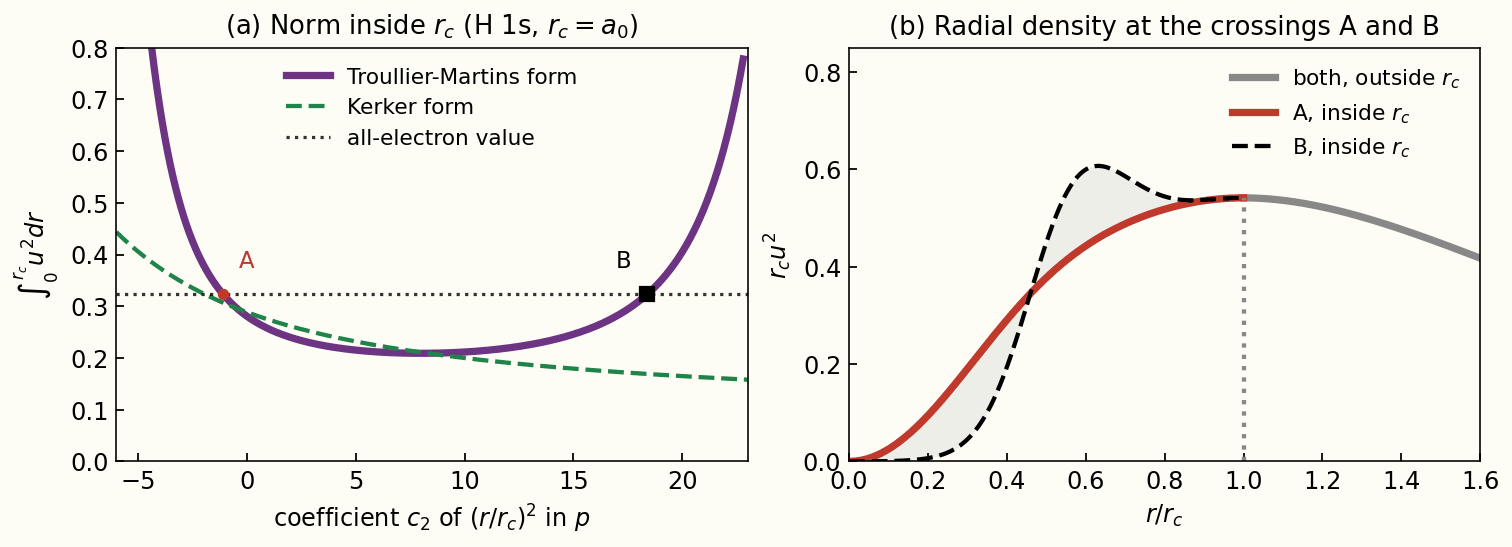

**Prediction: replace the condition $V''(0)=0$ by $c_4=0$, and crossing B disappears while A hardly moves.**

Both forms replace the exact hydrogen 1s radial function inside $r_c$ by $u=r_c^{-1/2}x\,e^{p(x)}$, with $x=r/r_c$. In the Troullier-Martins form, $p$ contains even powers up to $x^{12}$. Five coefficients are used up by a smooth joint at $r_c$, and zero curvature of the pseudopotential at the origin requires $c_4=-c_2^2/5$. What remains free is $c_2$, the horizontal axis of panel (a). It enters $p$ through

$$(1-x^2)^5\left[-\frac{c_2}{3}(1+2x^2)+\frac{c_2^2}{75}(1+5x^2)\right].$$

Follow the purple curve to the right. The linear term drains the core, but the positive square eventually wins and turns the curve upward. Panel (b) shows the contest in space: the square has relatively more weight farther out, so the dashed density starts below the red one, then overtakes it.

Setting $c_4=0$, with the joint unchanged, deletes the square. Now $p$ falls with $c_2$ at every $x<1$, so the norm must fall too. The redrawn purple curve should descend all the way across, as the green one does, and meet the dotted line only once.

Its position can be sketched in advance. The deleted term vanishes quadratically at $c_2=0$, so old and new curves touch there, with equal slope; read the height off panel (a). Everywhere else the new curve lies lower.

At A, where $c_2\approx-1.1$, the deletion lowers $p$ by at most $1.1^2/75\approx0.016$, and the norm by at most about 3%, or 0.01. The purple slope there is roughly $-0.05$ per unit of $c_2$, so A should slide left by a few tenths at most. In panel (b), the red curve would barely change, and the dashed solution would have no successor.